Squeezed-vacuum populations after a sudden change of oscillator frequency

1. The problem

A particle of mass m moves along one axis in a harmonic potential centred at x = 0. Until t = 0 the angular frequency is ω₁, and the particle is in the normalised ground state ψ. At t = 0 the frequency jumps to ω₂ while the centre stays in place. Both frequencies are positive. With [x, p] = iħ, the Hamiltonians before and after the jump are

H₁ = p²/(2m) + mω₁²x²/2,
H₂ = p²/(2m) + mω₂²x²/2.

Write |k⟩, with k = 0, 1, 2, …, for the normalised eigenstates of the new Hamiltonian H₂. Their energies are Eₖ = ħω₂(k + 1/2). We want the population Pₖ of each new level and the mean energy ⟨E⟩ after the jump. At each "Predict", settle on an answer before reading on.

Predict: what happens to the state vector during the jump?

Integrate the Schrödinger equation from t = −ε to t = ε. The state changes by −i/ħ times the time integral of the Hamiltonian acting on the state. Both H₁ψ and H₂ψ have finite norm, so this change vanishes as ε → 0. Just after the jump the state is still ψ, but it must now be expanded in the new basis:

ψ = Σₖ cₖ|k⟩,   cₖ = ⟨k|ψ⟩,   Pₖ = |cₖ|².

Later evolution multiplies each cₖ by the phase exp(−iEₖt/ħ). The populations and the mean energy therefore stay constant for t > 0.

Both derivations use the abbreviation

r = (ω₁ − ω₂)/(ω₁ + ω₂).   (1)

Positive frequencies give |r| < 1, and r is positive when the frequency is lowered.

2. Route A: overlap integrals of wavefunctions

Step A1. Write down the functions.

Use the dimensionless coordinate y = x√(mω₂/ħ) and the ratio λ = ω₁/ω₂. Normalised with respect to y, the old ground state and the new eigenfunctions are

ψ(y) = (λ/π)^(1/4) exp(−λy²/2),
φₖ(y) = π^(−1/4) (2ᵏ k!)^(−1/2) hₖ(y) exp(−y²/2).

Here hₖ is the Hermite polynomial defined by the generating function

exp(2sy − s²) = Σₖ hₖ(y) sᵏ/k!,   (2)

so that h₀ = 1, h₁ = 2y and h₂ = 4y² − 2. All integrals over y run along the whole real line. Multiplying the two wavefunctions gives

cₖ = λ^(1/4) (π 2ᵏ k!)^(−1/2) Iₖ,   (3)

where

Iₖ = ∫ hₖ(y) exp(−βy²) dy,   β = (1 + λ)/2.

Predict: which of these integrals vanish by symmetry?

Equation (2) is unchanged when s and y both change sign, so hₖ(−y) = (−1)ᵏhₖ(y). The Gaussian is even. For odd k the integrand is odd, and Iₖ = 0.

Step A2. Do all the integrals at once.

Multiply Iₖ by sᵏ/k! and sum over k, with s real. The sum of the absolute values of the terms in (2) is at most exp(2|s||y| + s²), which is integrable against the Gaussian. Dominated convergence then allows us to exchange sum and integral:

G(s) = Σₖ Iₖ sᵏ/k! = ∫ exp(2sy − s² − βy²) dy.

Predict: complete the square in y. What coefficient multiplies s² in the exponent that remains?

The exponent can be written as

2sy − s² − βy² = −β(y − s/β)² + (1/β − 1)s².

The shifted Gaussian integrates to √(π/β). The remaining coefficient is

1/β − 1 = (1 − λ)/(1 + λ) = −r.

Hence

G(s) = √(π/β) exp(−rs²) = √(π/β) Σₙ (−r)ⁿ s²ⁿ/n!.

No odd power of s appears, in agreement with the symmetry argument. Comparing the coefficients of s²ⁿ gives

I₂ₙ = √(π/β) (−r)ⁿ (2n)!/n!.

Step A3. Restore the normalisation.

Insert this in (3) with k = 2n. The factors √π cancel, the square root of 2²ⁿ is 2ⁿ, and one factor √((2n)!) survives in the numerator:

c₂ₙ = (λ^(1/4)/√β) (−r)ⁿ √((2n)!)/(2ⁿ n!).   (4)

The square of the first factor is

√λ/β = 2√λ/(1 + λ) = 2√(ω₁ω₂)/(ω₁ + ω₂).

Squaring (4) therefore gives the populations, for n = 0, 1, 2, …:

P₂ₙ = [2√(ω₁ω₂)/(ω₁ + ω₂)] [(2n)!/(2ⁿ n!)²] r²ⁿ,
P₂ₙ₊₁ = 0.   (5)

With the convention r⁰ = 1, equal frequencies give P₀ = 1, as they must when nothing has changed.

Step A4. Find the energy.

Predict: does the jump change the kinetic energy, the potential energy, or both?

The wavefunction and the kinetic operator are the same before and after, so the mean kinetic energy is unchanged. The mean potential energy is multiplied by ω₂²/ω₁². To find both, write

H₂ = (ħω₂/2)(−d²/dy² + y²).

The Gaussian ψ has ∫ y²ψ² dy = 1/(2λ). Since dψ/dy = −λyψ, it also has ∫ (dψ/dy)² dy = λ/2. One integration by parts then gives

⟨E⟩ = (ħω₂/2)[λ/2 + 1/(2λ)] = ħω₁/4 + ħω₂²/(4ω₁).

The first term is kinetic and the second potential. Together they make

⟨E⟩ = ħ(ω₁² + ω₂²)/(4ω₁).   (6)

3. Route B: ladder operators and a recursion

This route starts again from section 1 and takes nothing from Route A.

Step B1. Relate the two sets of ladder operators.

Define the lowering operators of the old and the new oscillator:

a = √(mω₁/(2ħ)) [x + ip/(mω₁)],
b = √(mω₂/(2ħ)) [x + ip/(mω₂)].

The commutator of x and p gives [a, a†] = [b, b†] = 1, together with H₁ = ħω₁(a†a + 1/2) and H₂ = ħω₂(b†b + 1/2). The old ground state obeys aψ = 0. Choose the phases of the new eigenstates so that

b|k⟩ = √k |k − 1⟩,   b†|k⟩ = √(k + 1) |k + 1⟩.

Predict: can a be a multiple of b when the frequencies differ?

It cannot, because the two operators weight x and p in different proportions. Solve the definitions of b and b† for position and momentum:

x = √(ħ/(2mω₂)) (b + b†),
p = i√(mħω₂/2) (b† − b).

Substitution in a gives

a = (1/2)√(ω₁/ω₂) (b + b†) + (1/2)√(ω₂/ω₁) (b − b†).

Collecting terms yields the Bogoliubov transformation

a = ub + vb†,   (7)

with

u = (ω₁ + ω₂)/(2√(ω₁ω₂)),
v = (ω₁ − ω₂)/(2√(ω₁ω₂)).

These coefficients satisfy u² − v² = 1 and v/u = r.

Step B2. Turn the ground-state condition into a recursion.

Dividing aψ = 0 by u gives (b + rb†)ψ = 0.

Predict: project this equation on ⟨k|. Which amplitudes does it connect, and what is special about k = 0?

We have ⟨k|b = √(k + 1) ⟨k + 1| and ⟨k|b† = √k ⟨k − 1|, so

√(k + 1) cₖ₊₁ + r√k cₖ₋₁ = 0.   (8)

Levels two apart are connected. For k = 0 the second term is absent, and the equation says c₁ = 0. The equations for k = 2, 4, 6, … then force c₃, c₅, c₇, … to vanish in turn. All odd populations are zero.

For the even amplitudes put k = 2n − 1:

c₂ₙ = −r √((2n − 1)/(2n)) c₂ₙ₋₂.

Applying this n times gives

c₂ₙ = (−r)ⁿ √wₙ c₀,
wₙ = [1·3·5···(2n − 1)]/[2·4·6···(2n)],   w₀ = 1.

The product of the even numbers is 2ⁿ n!, and the product of the odd numbers is (2n)!/(2ⁿ n!). Therefore

wₙ = (2n)!/(2ⁿ n!)²,   P₂ₙ = P₀ wₙ r²ⁿ.   (9)

Step B3. Fix the remaining constant.

Predict: the recursion is homogeneous and leaves c₀ free. What determines P₀?

The populations must add to one. Define S(z) = Σₙ wₙzⁿ, so that this condition reads P₀S(r²) = 1. Since 0 < wₙ ≤ 1, the series converges for |z| < 1 and may be differentiated term by term there.

The product form of wₙ gives 2(n + 1)wₙ₊₁ = (2n + 1)wₙ. Multiply by zⁿ and sum over n to obtain

2S′ = 2zS′ + S,   or   S′/S = 1/[2(1 − z)].

With S(0) = 1 the solution is S(z) = (1 − z)^(−1/2). Thus

P₀ = √(1 − r²) = 1/u = 2√(ω₁ω₂)/(ω₁ + ω₂).

Inserted in (9), this reproduces (5). Choosing c₀ positive also reproduces the signs in (4).

Step B4. Obtain the energy from the populations.

Predict: which operation on S gives the mean quantum number ⟨k⟩?

The operator 2z d/dz multiplies the term in zⁿ by 2n, which is the quantum number of that level. At z = r²,

⟨k⟩ = 2zS′/S = r²/(1 − r²) = v² = (ω₁ − ω₂)²/(4ω₁ω₂).   (10)

The mean energy is then

⟨E⟩ = ħω₂(⟨k⟩ + 1/2) = ħ[(ω₁ − ω₂)² + 2ω₁ω₂]/(4ω₁).

Expanding the square cancels the cross term and leaves ħ(ω₁² + ω₂²)/(4ω₁), which is (6). The sum over levels agrees with the direct integral of Route A.

Step B5. Identify the state.

Since (b†)²ⁿ|0⟩ = √((2n)!) |2n⟩, the amplitudes can be collected into an exponential:

ψ = (1 − r²)^(1/4) exp(−r(b†)²/2)|0⟩.

This is the squeezed vacuum of the new oscillator. Its squeeze parameter is defined by tanh ξ = r, which gives ξ = (1/2) ln(ω₁/ω₂). From aψ = 0, the variances of position and momentum are ħ/(2mω₁) and mħω₁/2. They are exp(−2ξ) and exp(2ξ) times those of the new ground state, so the product of the standard deviations remains ħ/2.

4. What each route assumes

Both routes assume one isolated, nonrelativistic degree of freedom with a fixed mass. The potentials are quadratic, have positive frequencies and share a centre. The initial state is the ground state of H₁, and the change is instantaneous.

Predict: which route needed the completeness of the new eigenstates to find P₀?

Route B did. It fixes P₀ by requiring the populations to add to one, so it assumes that the states |k⟩, one for each k, span the whole state space. Its other inputs are the canonical commutator and the condition aψ = 0. It uses no explicit wavefunction. The shared centre enters in (7), which has no constant term, and the positive frequencies make the normalisation series converge through |r| < 1.

Route A takes the normalised Hermite functions and their generating function as known. Each amplitude is a separate integral, so P₀ follows without a sum over levels. The energy follows without any of the populations. The shared centre enters through the common parity of the two Gaussians, and the Gaussian form of ψ allows the square to be completed. The sum of its populations, evaluated with S(z), is one, which makes normalisation a check on this route.

The premise of an instantaneous change can be replaced by a condition on the switching time. Let ω(t) pass from ω₁ to ω₂ during 0 ≤ t ≤ τ, staying between those values. The Hamiltonian is

H(t) = H₁ + W(t),   W(t) = m[ω(t)² − ω₁²]x²/2.

Predict: is it the mean of W or its spread that moves the state away from ψ?

It is the spread, because the mean can be absorbed in a phase. Let ⟨W⟩ be the mean in ψ, and define χ(t) = exp(−iθ(t))ψ with ħ dθ/dt = ħω₁/2 + ⟨W⟩ and θ(0) = 0. The difference D between the evolving state and χ starts at zero and obeys

iħ dD/dt = H(t)D + (W − ⟨W⟩)χ.

Evolution under H(t) preserves norms. Integrating the source term and using the triangle inequality gives

‖D(τ)‖ ≤ (1/ħ) ∫ ‖(W − ⟨W⟩)ψ‖ dt,

with the integral taken from 0 to τ. The Gaussian ψ has ⟨x²⟩ = σ₁² = ħ/(2mω₁) and ⟨x⁴⟩ = 3σ₁⁴, so the standard deviation of x² is √2 σ₁². Since |ω(t)² − ω₁²| ≤ |ω₁² − ω₂²|, it follows that

‖D(τ)‖ ≤ δ,   δ = |ω₁² − ω₂²| τ/(2√2 ω₁).   (11)

Each amplitude differs from that of χ by at most δ, and both have modulus at most one. Each population therefore differs from (5) by at most 2δ, so δ ≪ 1 guarantees a small absolute error in each population. The odd populations remain zero for any τ, because H(t) commutes with the reflection x → −x.

5. A Be⁺ ion in a weakened trap

Model the axial motion of a Be⁺ ion of mass 9.012 amu as an isolated harmonic oscillator in its ground state. The axial frequency drops from f₁ = 2 MHz to f₂ = 1 MHz, where ω = 2πf.

Predict: does halving the frequency leave most of the probability in the ground state, and does the answer depend on the mass?

The mass does not appear in (5). Equation (1) gives r = 1/3, and the populations are

P₀ = 0.943
P₂ = 0.0524
P₄ = 0.00436
P₆ = 4.04 × 10⁻⁴

Most of the probability stays in the ground state. The levels above k = 6 together hold 4.4 × 10⁻⁵. By the recursion, each even population is less than r² = 1/9 of the preceding one. Equation (10) gives ⟨k⟩ = 0.125.

The plot below shows the first four even populations from (5) against ω₂/ω₁, with the ion's halved frequency marked. The curves are symmetric about ω₂ = ω₁ on the logarithmic axis, so raising and lowering the frequency by the same factor give the same populations. The ground state is always the most populated level, and it keeps more than half of the probability until the frequency changes by a factor of 13.9.

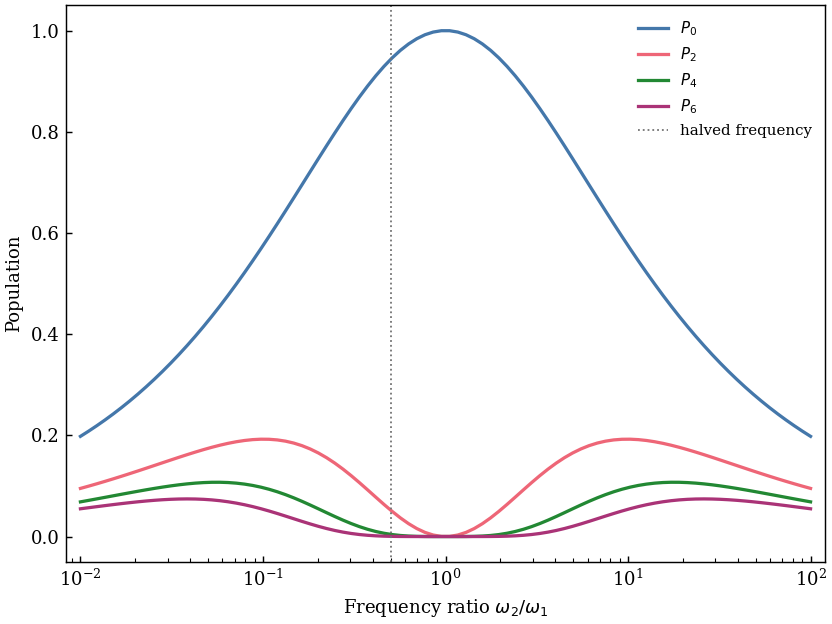

Predict: the ion is now excited with probability 0.0572. Has it gained energy?

It has lost energy. Subtracting the initial energy ħω₁/2 from (6) gives the mean work done on the ion,

⟨E⟩ − ħω₁/2 = ħ(ω₂² − ω₁²)/(4ω₁),

which is negative when the frequency is lowered. Expressed as E/h, with h = 2πħ, the mean energy falls from 1 MHz to 0.625 MHz. The new ground level lies lower still, at 0.500 MHz, so excitation and energy loss are compatible.

Predict: the populations are constant after the jump. Is the width of the wave packet constant too?

The Heisenberg equations under H₂ give x(t) = x cos ω₂t + [p/(mω₂)] sin ω₂t. In the real, even state ψ, the means of x, p and xp + px vanish. The variances from step B5 then give

σ(t)² = σ₁² [cos²(ω₂t) + (ω₁/ω₂)² sin²(ω₂t)].

The position spread starts at σ₁ = 16.7 nm and reaches 33.5 nm after a quarter of the new trap period, at t = 250 ns. It oscillates about as far in ratio above as below the spread of the new ground state: that spread, √(ħ/(2mω₂)) = 23.7 nm, is the geometric mean of the two extremes.

Finally, take an assumed switching time of τ = 1 ns. Equation (11) gives δ = 0.0033. For any such ramp of the model trap that stays between the two frequencies, each population lies within 0.0067 of its sudden value.